\section*{Wigner functions of the harmonic-oscillator eigenstates}

\textbf{Problem.} A particle of mass $m$ moves on the whole real line with the Hamiltonian
\begin{equation}
H(x,p)=\frac{p^2}{2m}+\frac{m\omega^2x^2}{2},\qquad \omega>0 .
\end{equation}
The Wigner function of a normalised state $\psi$ is defined by
\begin{equation}\label{eq:def}
W(x,p)=\frac{1}{\pi\hbar}\int \psi^*(x+y)\,\psi(x-y)\,e^{2ipy/\hbar}\,dy .
\end{equation}
Show that the eigenstate of energy $E_n=\hbar\omega(n+\tfrac12)$ has
\begin{equation}\label{eq:result}
W_n(x,p)=\frac{(-1)^n}{\pi\hbar}\,\exp\!\left(-\frac{2H}{\hbar\omega}\right)L_n\!\left(\frac{4H}{\hbar\omega}\right),
\end{equation}
(a) from the wave functions and (b) from differential equations in phase space, without the wave functions. (c) State what each route assumes. (d) Find the value at the origin and the nodal curves. (e) Apply the result to the $v=1$ level of a harmonic model of N$_2$.

\subsection*{Conventions and two general properties}

Integrals without limits run over the real line. The Laguerre polynomials are
\begin{equation}\label{eq:lag}
L_n(u)=\sum_{k=0}^{n}\binom{n}{k}\frac{(-u)^k}{k!},\qquad L_n(0)=1 .
\end{equation}
Introduce the scales $x_0=\sqrt{\hbar/m\omega}$ and $p_0=\hbar/x_0$, and the variables
\begin{equation}\label{eq:scale}
\xi=\frac{x}{x_0},\qquad \eta=\frac{p}{p_0},\qquad r^2=\xi^2+\eta^2,\qquad u=2r^2=\frac{4H}{\hbar\omega}.
\end{equation}
With $\psi(x)=x_0^{-1/2}\varphi(\xi)$ and $y=x_0s$, definition \eqref{eq:def} becomes $W=w/\hbar$, where
\begin{equation}\label{eq:w}
w(\xi,\eta)=\frac1\pi\int\varphi^*(\xi+s)\,\varphi(\xi-s)\,e^{2i\eta s}\,ds .
\end{equation}
Replacing $s$ by $-s$ turns the integral into its complex conjugate, so $w$ is real. The statement to be proved reads
\begin{equation}\label{eq:target}
w_n=\frac{(-1)^n}{\pi}\,e^{-u/2}L_n(u).
\end{equation}

Let $\varphi$ be normalised, smooth and rapidly decreasing, meaning that it and all its derivatives fall faster than any power of $|\xi|$. Fourier inversion, in the form $\int e^{2i\eta s}d\eta=\pi\delta(s)$, gives
\begin{equation}\label{eq:norm}
\int w\,d\eta=|\varphi(\xi)|^2,\qquad \iint w\,d\xi\,d\eta=1 .
\end{equation}
As functions of $s$, both $\varphi(\xi+s)$ and $\varphi(\xi-s)e^{2i\eta s}$ have unit norm. The Cauchy--Schwarz inequality applied to \eqref{eq:w} therefore gives
\begin{equation}\label{eq:bound}
|w|\le\frac1\pi,\qquad\text{that is,}\qquad |W|\le\frac{1}{\pi\hbar}.
\end{equation}

\subsection*{(a) First derivation: the generating function}

\textbf{Step 1. Collect all eigenfunctions in one Gaussian.} The normalised eigenfunctions are real:
\begin{equation}\label{eq:phi}
\varphi_n(\xi)=\frac{\pi^{-1/4}}{\sqrt{2^n n!}}\,\mathcal{H}_n(\xi)\,e^{-\xi^2/2},
\end{equation}
where the Hermite polynomials $\mathcal{H}_n$ are defined by $\sum_n\mathcal{H}_n(\xi)z^n/n!=e^{2\xi z-z^2}$. Setting $z=a/\sqrt2$ gives
\begin{equation}
G(\xi,a)=\sum_{n=0}^\infty\varphi_n(\xi)\frac{a^n}{\sqrt{n!}}
=\pi^{-1/4}\exp\!\left(-\frac{\xi^2}{2}+\sqrt2\,\xi a-\frac{a^2}{2}\right).
\end{equation}

\textbf{Step 2. Transform a product of two generating functions.} Define
\begin{equation}\label{eq:Kdef}
K(a,b)=\frac1\pi\int G(\xi+s,a)\,G(\xi-s,b)\,e^{2i\eta s}\,ds .
\end{equation}
At fixed $\xi$ and $\eta$, and for $a$ and $b$ in any bounded set, the modulus of the integrand is at most $Ce^{-s^2+c|s|}$ with constants $C$ and $c$. This bound is integrable, so the Taylor coefficients in $a$ and $b$ may be taken under the integral sign. Comparison with \eqref{eq:w} shows that the coefficient of $a^nb^n$ in $K$ is $w_n/n!$.

\textbf{Step 3. Do the integral.} The integrand of \eqref{eq:Kdef} is $\pi^{-1/2}$ times the exponential of
\begin{equation}
-s^2+\beta s-\xi^2+\sqrt2\,\xi(a+b)-\frac{a^2+b^2}{2},
\qquad \beta=\sqrt2\,(a-b)+2i\eta .
\end{equation}
For every complex $\beta$ one has $\int e^{-s^2+\beta s}ds=\sqrt\pi\,e^{\beta^2/4}$, and here
\begin{equation}
\frac{\beta^2}{4}=\frac{(a-b)^2}{2}+i\sqrt2\,\eta\,(a-b)-\eta^2 .
\end{equation}
The terms in $a^2$ and $b^2$ cancel, and the cross term $-ab$ remains. With $\zeta=\sqrt2\,(\xi+i\eta)$, so that $|\zeta|^2=u$,
\begin{equation}\label{eq:K}
K(a,b)=\frac1\pi\,e^{-u/2}\,e^{a\zeta}\,e^{b\zeta^*}\,e^{-ab}.
\end{equation}

\textbf{Step 4. Extract the coefficient.} Expand the last three exponentials of \eqref{eq:K}. A term $a^nb^n$ arises from order $n-k$ of $e^{-ab}$ together with order $k$ of each of the other two, for $k=0,\dots,n$. Hence
\begin{equation}
\frac{w_n}{n!}=\frac{e^{-u/2}}{\pi}\sum_{k=0}^n\frac{(-1)^{n-k}}{(n-k)!}\,\frac{\zeta^k\,\zeta^{*k}}{k!\,k!}.
\end{equation}
Multiplying by $n!$ and using \eqref{eq:lag},
\begin{equation}
w_n=\frac{(-1)^n}{\pi}\,e^{-u/2}\sum_{k=0}^n\binom nk\frac{(-u)^k}{k!}
=\frac{(-1)^n}{\pi}\,e^{-u/2}L_n(u).
\end{equation}
This is \eqref{eq:target}. Dividing by $\hbar$ and inserting $u=4H/\hbar\omega$ gives \eqref{eq:result}.

\subsection*{(b) Second derivation: the eigenvalue problem in phase space}

\textbf{Step 1. Write two equations for the two-point function.} Let $\varphi$ be a normalised, smooth, rapidly decreasing eigenfunction with a real energy $E=\hbar\omega\varepsilon$ that is not yet known:
\begin{equation}\label{eq:schr}
-\varphi''+\xi^2\varphi=2\varepsilon\varphi .
\end{equation}
The coefficients are real, so $\varphi^*$ obeys the same equation. Put $\rho(\xi,s)=\varphi^*(\xi+s)\varphi(\xi-s)$. The operator $\tfrac12(\partial_\xi+\partial_s)$ differentiates the first factor and leaves the second unchanged, while $\tfrac12(\partial_\xi-\partial_s)$ does the reverse. Applying \eqref{eq:schr} to each factor in turn gives
\begin{equation}
\left[-\tfrac14(\partial_\xi\pm\partial_s)^2+(\xi\pm s)^2\right]\rho=2\varepsilon\rho .
\end{equation}
The difference and the half-sum of these two equations are
\begin{equation}\label{eq:rhodiff}
\left(\partial_\xi\partial_s-4\xi s\right)\rho=0,
\end{equation}
\begin{equation}\label{eq:rhosum}
\left[-\tfrac14\left(\partial_\xi^2+\partial_s^2\right)+\xi^2+s^2\right]\rho=2\varepsilon\rho .
\end{equation}

\textbf{Step 2. Pass to phase space.} Multiply both equations by $e^{2i\eta s}/\pi$ and integrate over $s$. Rapid decrease removes the boundary terms in the integrations by parts and allows differentiation under the integral. The transformation therefore acts as
\begin{equation}
\rho\to w,\qquad \partial_s\to-2i\eta,\qquad s\to-\tfrac{i}{2}\,\partial_\eta .
\end{equation}
Equations \eqref{eq:rhodiff} and \eqref{eq:rhosum} become
\begin{equation}\label{eq:rot}
\left(\xi\,\partial_\eta-\eta\,\partial_\xi\right)w=0,
\end{equation}
\begin{equation}\label{eq:eig}
\left[\xi^2+\eta^2-\tfrac14\left(\partial_\xi^2+\partial_\eta^2\right)\right]w=2\varepsilon w .
\end{equation}

\textbf{Step 3. Reduce to one variable.} The operator in \eqref{eq:rot} is the derivative with respect to the polar angle in the $(\xi,\eta)$ plane. Thus $w$ is constant on circles and is a function of $u$. On such functions the Laplacian equals $8(u\,\partial_u^2+\partial_u)$. With primes now denoting $d/du$, equation \eqref{eq:eig} reads
\begin{equation}\label{eq:radial}
u\,w''+w'+\left(\varepsilon-\frac u4\right)w=0 .
\end{equation}
Substitute $w=e^{-u/2}g(u)$, for which $w'=e^{-u/2}(g'-g/2)$ and $w''=e^{-u/2}(g''-g'+g/4)$. The terms in $ug/4$ cancel, leaving Laguerre's equation
\begin{equation}\label{eq:ode}
u\,g''+(1-u)\,g'+\nu g=0,\qquad \nu=\varepsilon-\tfrac12 .
\end{equation}

\textbf{Step 4. Impose boundedness at the origin.} The point $u=0$ is a regular singular point of \eqref{eq:ode}, with the double exponent zero. By the Frobenius theorem one solution is a power series, and a second, independent one diverges as $\ln u$. The bound \eqref{eq:bound} excludes the second. Inserting $g=\sum_kc_ku^k$ and collecting the power $u^k$ gives
\begin{equation}\label{eq:rec}
c_{k+1}=\frac{k-\nu}{(k+1)^2}\,c_k .
\end{equation}
Here $c_0\ne0$, because $w=0$ would contradict \eqref{eq:norm}.

\textbf{Step 5. Impose boundedness at infinity.} Suppose that $\nu$ is not a non-negative integer. Then no $c_k$ vanishes, and
\begin{equation}
(k+1)\,\frac{c_{k+1}}{c_k}=\frac{k-\nu}{k+1}\longrightarrow1\qquad(k\to\infty).
\end{equation}
Beyond some index this ratio exceeds $3/4$. From there on the coefficients have one sign and obey $|c_k|\ge A\,(3/4)^k/k!$ with some $A>0$. It follows that $|g|$ is at least $Ae^{3u/4}$ minus a polynomial, so that $|w|$ grows at least as fast as a multiple of $e^{u/4}$. This contradicts \eqref{eq:bound}. Therefore
\begin{equation}
\nu=n\in\{0,1,2,\dots\},\qquad E=\hbar\omega\left(n+\tfrac12\right).
\end{equation}
The recurrence \eqref{eq:rec} now terminates, with $c_k=c_0(-1)^k\binom nk/k!$. By \eqref{eq:lag}, $w=c_0e^{-u/2}L_n(u)$.

\textbf{Step 6. Normalise.} For a function of $u$, the area element integrated over the angle is $2\pi r\,dr=(\pi/2)\,du$. From $\int_0^\infty u^ke^{-u/2}du=2^{k+1}k!$ and the binomial theorem,
\begin{equation}\label{eq:lagint}
\int_0^\infty e^{-u/2}L_n(u)\,du=2\sum_{k=0}^n\binom nk(-2)^k=2(-1)^n .
\end{equation}
Condition \eqref{eq:norm} becomes $\pi c_0(-1)^n=1$. Hence $c_0=(-1)^n/\pi$, which gives \eqref{eq:target} and with it \eqref{eq:result}.

\subsection*{(c) What each route assumes}

\textbf{Both routes} assume the non-relativistic Schr\"odinger equation for one coordinate on the whole line, a potential that is quadratic for all $x$, and constant positive $m$ and $\omega$. The state is a single normalised eigenstate, and the Wigner function has the normalisation of \eqref{eq:def}.

\textbf{Route (a)} takes the solved eigenvalue problem as its input: the energies, the eigenfunctions \eqref{eq:phi} with their normalisation, and the Hermite generating function. Its analytic tools are the Gaussian integral and the exchange of Taylor expansion with integration, which Step 2 justifies. The quadratic potential enters through the Gaussian form of $G$. The properties \eqref{eq:norm} and \eqref{eq:bound} are not used. The dependence on $x$ and $p$ through $H$ emerges because $\zeta$ and $\zeta^*$ occur in equal powers, and the sign $(-1)^n$ comes from the factor $e^{-ab}$.

\textbf{Route (b)} assumes that an eigenstate is given and that it is smooth and rapidly decreasing. It needs neither its explicit form nor its energy. It uses the Frobenius theorem, the bound \eqref{eq:bound} to select the solution, and the normalisation \eqref{eq:norm} to fix the constant, including its sign. The quadratic potential enters in Step 1: the difference $(\xi+s)^2-(\xi-s)^2$ is linear in $s$, which makes \eqref{eq:rot} a first-order equation, and the sum supplies the $s^2$ that completes the Laplacian in \eqref{eq:eig}. The route proves that the energy of any such eigenstate has the form $\hbar\omega(n+\tfrac12)$. That a state exists for each $n$ is a premise of this route.

Neither derivation uses a result of the other, and neither uses parity.

\subsection*{(d) The origin and the nodal curves}

Since $L_n(0)=1$, equation \eqref{eq:result} gives
\begin{equation}
W_n(0,0)=\frac{(-1)^n}{\pi\hbar},
\end{equation}
so every eigenstate saturates the bound \eqref{eq:bound} at the origin. Parity gives the same value independently. By \eqref{eq:def},
\begin{equation}
W(0,0)=\frac{1}{\pi\hbar}\int\psi^*(y)\,\psi(-y)\,dy
\end{equation}
is the expectation value of the parity operator divided by $\pi\hbar$, and $\psi_n(-y)=(-1)^n\psi_n(y)$.

The $L_n$ are orthogonal polynomials on $(0,\infty)$ with the positive weight $e^{-u}$. By the theorem on the zeros of orthogonal polynomials, $L_n$ has $n$ simple zeros $u_1,\dots,u_n$, all positive. The exponential in \eqref{eq:result} has no zero, so $W_n$ vanishes and changes sign on the $n$ concentric ellipses
\begin{equation}\label{eq:ell}
\frac{x^2}{x_0^2}+\frac{p^2}{p_0^2}=\frac{u_j}{2},\qquad\text{that is,}\qquad H=\frac{\hbar\omega\,u_j}{4}.
\end{equation}
Their semi-axes are $x_0\sqrt{u_j/2}$ and $p_0\sqrt{u_j/2}$, and their areas are $\pi\hbar u_j/2$.

All of them lie inside the classical orbit $H=E_n$, on which $u=4\varepsilon$. To prove this, multiply \eqref{eq:radial} by $w$ and integrate by parts from a zero $u_j$ to infinity:
\begin{equation}
\int_{u_j}^\infty\left(\varepsilon-\frac u4\right)w^2\,du=\int_{u_j}^\infty u\,(w')^2\,du>0 .
\end{equation}
For $u_j\ge4\varepsilon$ the left side would be negative. Hence $u_j<4\varepsilon=4n+2$.

\subsection*{(e) The $v=1$ level of a harmonic model of N$_2$}

The model is a non-rotating pair of atoms, each of mass 14 amu, with a harmonic bond. The coordinate $x$ is the displacement of the bond length from equilibrium, taken over the whole line, and $m$ is the reduced mass, 7 amu. The vibrational quantum is an assumed model parameter, $\hbar\omega=290$ meV, so the lengths, momenta and energies below are those of the model. The scales are $x_0=4.54$ pm and $p_0/\hbar=22.0$ \AA$^{-1}$.

For $n=v=1$ we have $L_1(u)=1-u$, and
\begin{equation}\label{eq:W1}
W_1(x,p)=\frac{1}{\pi\hbar}\left(\frac{4H}{\hbar\omega}-1\right)e^{-2H/\hbar\omega}.
\end{equation}
At the origin $W_1=-1/\pi\hbar$, the lowest value that \eqref{eq:bound} permits.

There is one nodal ellipse, $u_1=1$, on which $H=\hbar\omega/4=72.5$ meV. By \eqref{eq:ell} its semi-axes are
\begin{equation}
x_1=\frac{x_0}{\sqrt2}=3.21\ \text{pm},\qquad
\frac{p_1}{\hbar}=\frac{1}{\sqrt2\,x_0}=15.6\ \text{\AA}^{-1}.
\end{equation}
Its area is $\pi\hbar/2$, independent of $m$ and $\omega$. The classical orbit at $E_1=435$ meV encloses it and has turning points at $\pm\sqrt3\,x_0=\pm7.86$ pm.

Inside the nodal ellipse $W_1$ is negative. Its integral over that region is
\begin{equation}
\frac12\int_0^1(u-1)\,e^{-u/2}\,du=\Big[-(u+1)\,e^{-u/2}\Big]_0^1=1-2e^{-1/2}=-0.213.
\end{equation}
By \eqref{eq:norm} the positive region outside contributes $2e^{-1/2}=1.213$.

The derivative of $(u-1)e^{-u/2}$ is $\tfrac12(3-u)e^{-u/2}$, so $W_1$ is largest on the ellipse $u=3$, where $H=E_1/2$. This ellipse crosses the $x$ axis at $\pm5.56$ pm, and on it $\pi\hbar W_1=2e^{-3/2}=0.446$.

Finally, integrating \eqref{eq:W1} over momentum in the scaled variables gives
\begin{equation}
\int w_1\,d\eta=\frac{e^{-\xi^2}}{\pi}\int\left(2\xi^2+2\eta^2-1\right)e^{-\eta^2}d\eta
=\frac{2}{\sqrt\pi}\,\xi^2e^{-\xi^2}=\varphi_1(\xi)^2,
\end{equation}
in agreement with \eqref{eq:norm}. Along the line $x=0$ the negative part at $|p|<p_1$ cancels the positive part at $|p|>p_1$, which reproduces the node of the $v=1$ wave function at the equilibrium bond length.

The dip of $W_1$ reaches $-1/\pi\hbar$ at the origin, where $W_0$ and $W_2$ take the opposite extreme, $+1/\pi\hbar$. The figure shows these three functions, multiplied by $\pi\hbar$, along $p=0$ for the N$_2$ model with $\hbar\omega=290$ meV; each is even in $x$ and changes sign $n$ times for $x>0$. The $n=1$ curve crosses zero at $x_1=3.21$ pm, peaks at 5.56 pm and keeps a positive tail beyond its classical turning point at 7.86 pm.

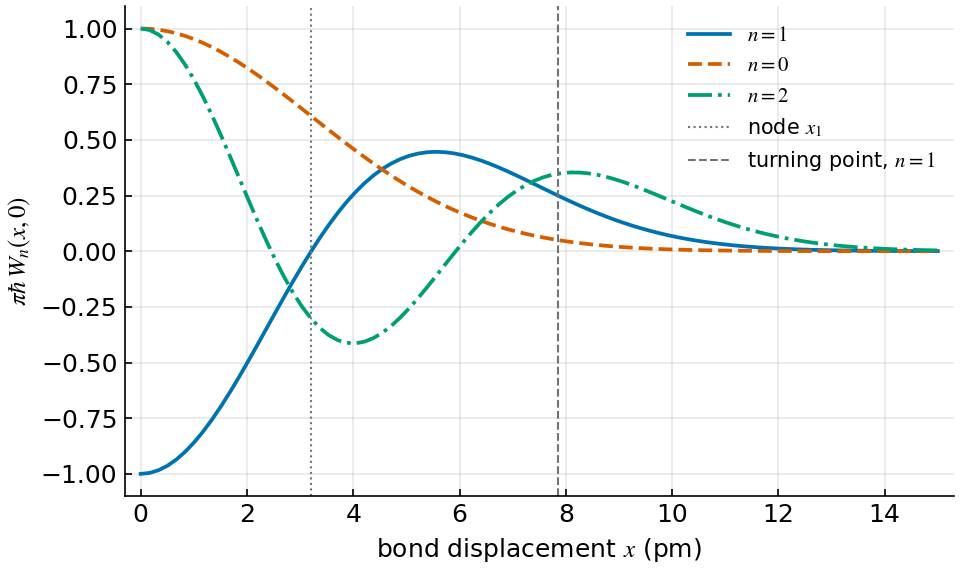

